Extra damping of de Haas–van Alphen oscillations in the vortex state

Result

Below the upper critical field B_c2, second-order scattering on the pair potential of the vortex lattice damps the oscillations from the extremal orbit with the effective scattering rate

ħ/τ_s = 2√π Δ² L/(ħv_F),  L = √(ħ/(2eB)).  (1)

The de Haas–van Alphen frequency F is unchanged, and the Lifshitz–Kosevich amplitude of the first harmonic is multiplied by the Maki–Stephen factor

R_s = exp[−π/(ω_c τ_s)] = exp[−π^(3/2) (Δ/ħω_c)² √(B/F)].  (2)

Here Δ² is the spatial average of |Δ(r)|², v_F is the Fermi velocity and ω_c = eB/m* is the cyclotron frequency.

Premises and conventions

(a) SI units are used. Electrons of charge −e occupy an isotropic parabolic band of mass m* at fixed chemical potential μ = ħ²k_F²/(2m*). Impurity scattering and Zeeman splitting are omitted. The induction B is uniform and along z, with A = (0, Bx, 0). We write ℓ = √(ħ/(eB)) = √2 L and F = ħk_F²/(2e), so that μ/ħω_c = F/B.

(b) The s-wave pair potential Δ(r) is independent of z and is a vortex lattice built from the lowest Landau level of charge −2e. Its mean square Δ² is a given function of B that varies slowly on the scale of one oscillation.

(c) The self-energy is taken to second order in Δ, averaged over rigid translations of the lattice, and kept to all orders in the Dyson equation. A translation leaves the particle number unchanged, so the averaging does not affect its term of order Δ². The higher powers of Δ² in (2) rest on this premise.

(d) With X = 2π²k_BT/(ħω_c) and W = ħv_F/L, we work to leading order in the limits F/B ≫ 1, e^(−X) ≪ 1, 2πk_BT ≪ W and Δ ≪ W.

The Matsubara energies ε are the odd multiples of πk_BT. Measured from μ, the normal-state levels are ξ_n = ħω_c(n + 1/2) + ħ²k_z²/(2m*) − μ.

Problem 1. Correlation of the pair potential

Show that the average over lattice translations is

⟨Δ(r)Δ*(r′)⟩ = Δ² e^(2iθ) e^(−s),  (3)

where s = [(x − x′)² + (y − y′)²]/(4L²) and θ = −(x + x′)(y − y′)/(4L²).

Solution. By premise (b),

Δ(r) = Σ_p c_p exp(−i x_p y/L²) exp[−(x − x_p)²/(2L²)],

with equally spaced centres x_p and coefficients c_p of equal modulus. A translation along y gives each term its own phase, so averaging over it removes the products of different terms. A translation along x, with its gauge factor, shifts all centres together, so averaging over it turns the remaining sum into an integral over the centre u:

⟨Δ(r)Δ*(r′)⟩ ∝ ∫ du exp[−iu(y − y′)/L²] exp{−[(x − u)² + (x′ − u)²]/(2L²)}.

Completing the square about u = (x + x′)/2 gives √π L e^(2iθ) e^(−s). At r = r′ the average equals Δ², which fixes the constant.

Problem 2. Self-energy of a Landau level

Show that the averaged self-energy is diagonal in the Landau levels, with

Σ_n = Δ² Σ_j w_nj/(iε + ξ_j),  w_nj = (n + j)!/(n! j! 2^(n+j+1)).  (4)

Solution. Let H be the normal-state Hamiltonian measured from μ. The Gor'kov equations for the normal function G and the anomalous function f are

(iε − H)G − Δ(r)f = 1,  (iε + H*)f − Δ*(r)G = 0.

Eliminating f gives (iε − H − Σ)G = 1 with Σ = Δ(r)(iε + H*)⁻¹Δ*(r′). The electron turns into a hole and back, and k_z is conserved.

In the plane, the projector on Landau level j is

P_j(r, r′) = e^(iθ) e^(−s/2) ℒ_j(s)/(2πℓ²),

where ℒ_j is the Laguerre polynomial. The hole propagator is Σ_j P_j*/(iε + ξ_j). Multiplying P_j* by (3) changes its phase from e^(−iθ) to e^(iθ), the phase of an electron projector. The Laguerre polynomials are orthonormal with weight e^(−s), so

e^(2iθ) e^(−s) P_j* = Σ_n w_nj P_n,  w_nj = ∫₀^∞ e^(−2s) ℒ_n(s) ℒ_j(s) ds.

The self-energy is therefore a sum of the projectors P_n. The generating function Σ_n ℒ_n(s)tⁿ = exp[−st/(1 − t)]/(1 − t) gives

Σ_n Σ_j w_nj tⁿ vʲ = 1/{(1 − t)(1 − v)[2 + t/(1 − t) + v/(1 − v)]} = 1/(2 − t − v).

Expanding the last form in powers of t + v and applying the binomial theorem yields (4).

Problem 3. Weights at large quantum number

Show that the weights sum to one and that for n ≫ 1

w_nj ≈ exp[−(j − n)²/(4n)]/√(4πn).  (5)

Find their width in energy on the extremal orbit.

Solution. The coefficient of tⁿ in 1/(2 − t − v) is

Σ_j w_nj vʲ = (2 − v)^(−(n+1)),

which equals one at v = 1. The function 1/(2 − v) generates the probabilities 2^(−k−1) for k = 0, 1, 2, …, with mean 1 and variance 2. Hence j is distributed as a sum of n + 1 independent variables of this kind, with mean n + 1 and variance 2(n + 1). The local central limit theorem gives (5) to leading order in 1/√n.

Since ξ_j − ξ_n = ħω_c(j − n), the Gaussian falls to 1/e of its peak at an energy difference 2ħω_c√n. At the Fermi level and k_z = 0 we have n ≈ F/B. With v_F² = 2ħω_c(F/B)/m* and 1/L² = 2m*ω_c/ħ, this width is

2ħω_c√(F/B) = ħv_F/L = W.  (6)

Problem 4. The scattering rate

Show that on the extremal orbit, for ε > 0 and |iε + ξ_n| ≪ W,

Σ_n = −iΓ,  Γ = √π Δ²/W,  (7)

and deduce (1).

Solution. Put ζ = (iε + ξ_n)/ħω_c and k = j − n. The sum in (4) becomes (Δ²/ħω_c) Σ_k w_n,n+k/(ζ + k). The weights (5) are even in k, and the terms k and −k combine to 2ζ/(ζ² − k²). This series converges well within the width 2√n of the weights, so they may be replaced by w_nn = 1/√(4πn). The partial-fraction series of the cotangent gives

Σ_k 1/(ζ + k) = π cot πζ = −iπ(1 + q)/(1 − q),  q = e^(2πiζ).  (8)

Because ε ≥ πk_BT, we have |q| = exp(−2πε/ħω_c) ≤ e^(−X), and premise (d) lets us drop q. Then Γ = πΔ²w_nn/ħω_c, which is (7) by (6).

We define the effective scattering rate 1/τ_s by writing this self-energy at the Matsubara energies ε > 0 as Σ_n = −iħ/(2τ_s). Thus ħ/τ_s = 2Γ = 2√π Δ²L/(ħv_F), which is (1).

To find the effect of the finite width W, keep the Gaussian and replace the sum by an integral, which corresponds to dropping q. At iε + ξ_n = ibW with b > 0,

Σ_n = (Δ²/(√π W)) ∫ du e^(−u²)/(ib + u) = −iΓ h(b),  h(b) = exp(b²) erfc(b).  (9)

The function h is real and tends to 1 as b → 0.

Problem 5. The oscillation amplitude

Show that the first harmonic of the magnetization is

δM = [μ/(2π³ℓ³B)] (X/sinh X) R_s sin(2πF/B − π/4),  (10)

with R_s given by (2).

Solution. Each Landau level holds 1/(2πℓ²) states per unit area and spin, so the electron density is

n_e = [2k_BT/(2πℓ²)] Σ_ε ∫ (dk_z/2π) Σ_n 1/(iε − ξ_n − Σ_n).

By Poisson summation, the oscillating part of the sum over n comes from the pole at ξ_n = iε − Σ_n. Premise (d) places this pole in the range of (7). For ε > 0, the series (8) then gives the level sum as

−(iπ/ħω_c)(1 + 2Q + 2Q² + …),

Q = −exp(2πiF/B − iπℓ²k_z²) exp[−2π(ε + Γ)/ħω_c].

The constant term does not contain the self-energy. The quantity q dropped in Problem 4 therefore enters through Q, where it changes the damping exponent by a relative amount of order e^(−X).

The first harmonic is the term 2Q. For F/B ≫ 1 the k_z integral is dominated by the stationary point k_z = 0, where Γ has the value (7). The integral and the Matsubara sum are

∫ (dk_z/2π) exp(−iπℓ²k_z²) = e^(−iπ/4)/(2πℓ),

Σ_(ε>0) exp(−2πε/ħω_c) = 1/(2 sinh X).

Negative ε contributes the complex conjugate. Collecting the factors,

δn_e = −[1/(2π³ℓ³)] (X/sinh X) exp(−2πΓ/ħω_c) sin(2πF/B − π/4).

Both δn_e = −∂δΩ/∂μ and δM = −∂δΩ/∂B derive from the oscillating grand potential density δΩ. To leading order the derivatives act on the phase 2πμ/ħω_c, which depends on μ/B. Hence δM = −(μ/B)δn_e, which is (10) with R_s = exp(−2πΓ/ħω_c). By (6) and (7),

2πΓ/ħω_c = π/(ω_c τ_s) = π^(3/2) (Δ/ħω_c)² √(B/F).

This proves (2). The self-energy is imaginary at the pole, so it changes the modulus of Q and leaves its phase, and with it F, unchanged. At Δ = 0, (10) is the Lifshitz–Kosevich formula for this band.

To lowest order in Δ the pole lies at ξ_n = iε, and for e^(−X) ≪ 1 the energy ε = πk_BT dominates the sum. By (9), the finite width W then multiplies the exponent of R_s by h(b) with b = 2πk_BT/W.

Problem 6. A model of Nb₃Sn below B_c2

Nb₃Sn has the lattice constant a = 5.289 Å (compiled value, listed by Priinits 2024). Model one Fermi-surface pocket as a sphere with an assumed radius k_F = 0.2 × 2π/a and an assumed mass m* = 1 m_e. At T = 5 K assume B_c2 = 20 T and Δ² = Δ₀²(1 − B/B_c2), with an assumed Δ₀ = 3 meV. Find τ_s and R_s at 19, 17 and 15 T, find the field at which R_s = 4/5, and evaluate the parameters of premise (d).

Solution. The pocket has k_F = 2.38 nm⁻¹, F = 1858 T and v_F = ħk_F/m* = 2.75 × 10⁵ m/s. Equations (1) and (2) give:

B (T) | Δ (meV) | ħω_c (meV) | L (nm) | ħ/τ_s (meV) | τ_s (ps) | R_s
19 | 0.671 | 2.20 | 4.16 | 0.0367 | 17.9 | 0.949
17 | 1.16 | 1.97 | 4.40 | 0.116 | 5.66 | 0.831
15 | 1.50 | 1.74 | 4.68 | 0.206 | 3.19 | 0.688

With β = B/B_c2, the assumed field dependence of Δ² turns (2) into

ln R_s = −C(1 − β)/β^(3/2),  C = π^(3/2) [m*Δ₀/(ħeB_c2)]² √(B_c2/F) = 0.970.

Just below B_c2 the factor falls linearly, R_s ≈ 1 − C(1 − β). It reaches 4/5 at β = 0.827, that is, at B = 16.5 T.

Among the three fields, F/B is smallest and e^(−X) is largest at 19 T, where they are 97.8 and 0.021. The ratios Δ/W and b = 2πk_BT/W are largest at 15 T, where they are 0.039 and 0.070. At that field h(b) = 0.926, and including it would raise R_s from 0.688 to 0.708.

These values belong to the model, since they rest on its assumed pocket and gap. At 15 T the model oscillates with its normal-state frequency of 1858 T and, by (2), with 69 percent of the amplitude it would have in the normal state at the same field and temperature.

Compared with its linear form 1 − C(1 − β), the factor R_s of (2) falls faster as B drops below B_c2, while the finite-width correction h(b) raises it only slightly. The three curves are plotted against B for the model pocket, with Δ₀ = 3 meV, B_c2 = 20 T and T = 5 K held fixed. They meet at R_s = 1 at B_c2, and the marked lines cross where (2) reaches 4/5, at B = 16.5 T.

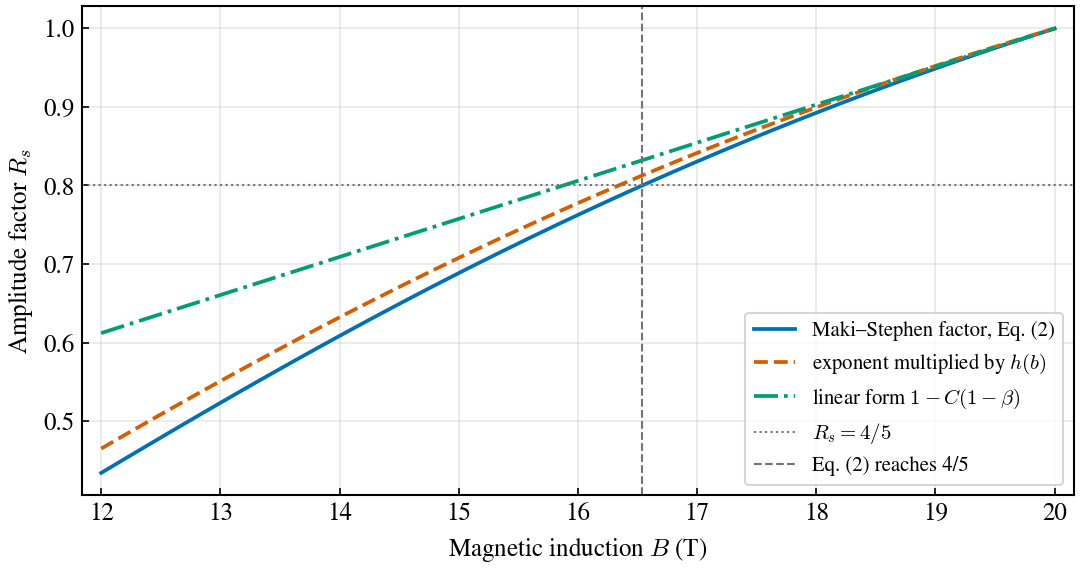

